# Choosing an electron state for an edge sensor

A sensor needs an electron state that meets two conditions:

- at the well edge, $\psi^2$ is at least 0.4 of its maximum;
- the level lies at least 100 meV below the barrier top.

Panels (a) to (c) each show one calculated state in a 10 nm well, but the barrier heights $V_0$ are missing. The model uses the same electron mass, $0.067\,m_e$, in well and barrier. Choose one of these three states.

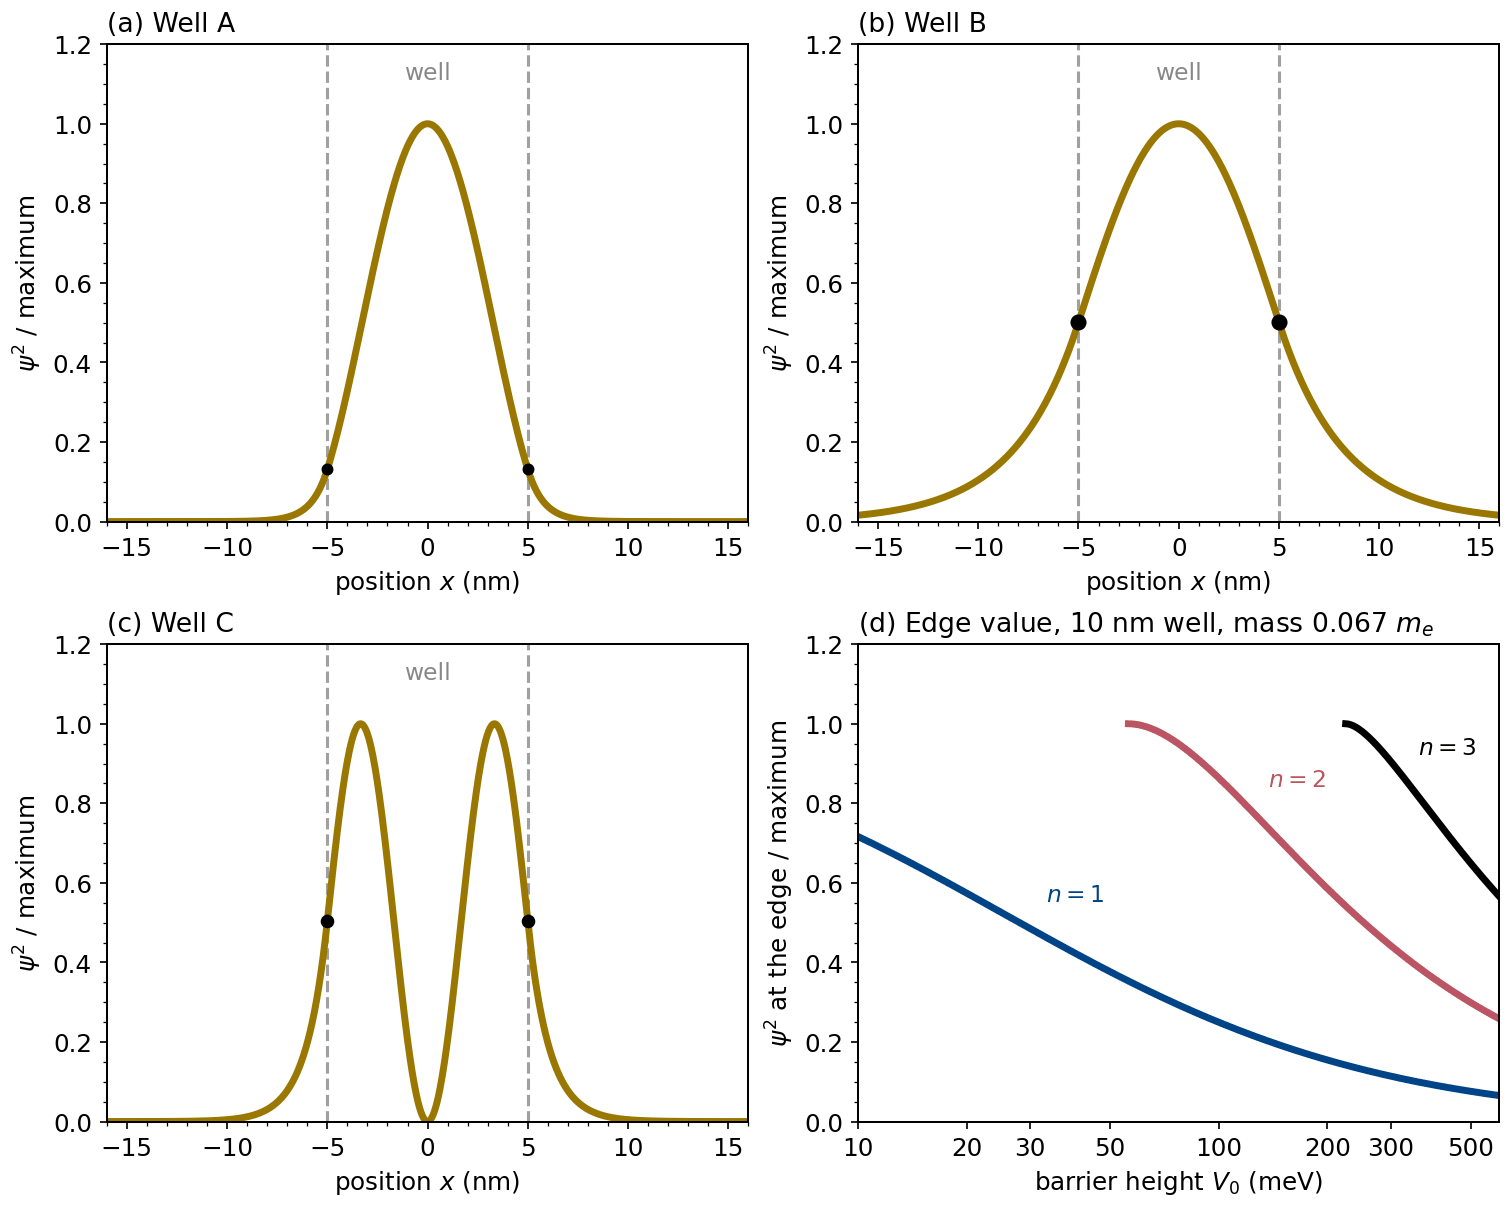

**Solution.** The black dots rule out the state in A. Those in B and C pass, with dots at nearly the same height.

To find $V_0$, count the peaks of $\psi^2$: their number is $n$. Then carry the dot height across to the curve for that $n$ in panel (d) and read downwards. B has a barrier just under 30 meV, too low for any level to lie 100 meV deep. C has about 250 meV.

Matching the wave to its decaying tail makes the dot height equal to $E/V_0$, with the energy $E$ counted from the well bottom. The depth is therefore $V_0(1-\text{dot height})$, about 125 meV for C.

**Choice: the state in C, with a depth margin of about 25 meV.** Misreading the dots by 0.02 costs little more than 10 meV.

Now read $V_0$ for A. It matches C, so well A would serve equally well in its $n=2$ state.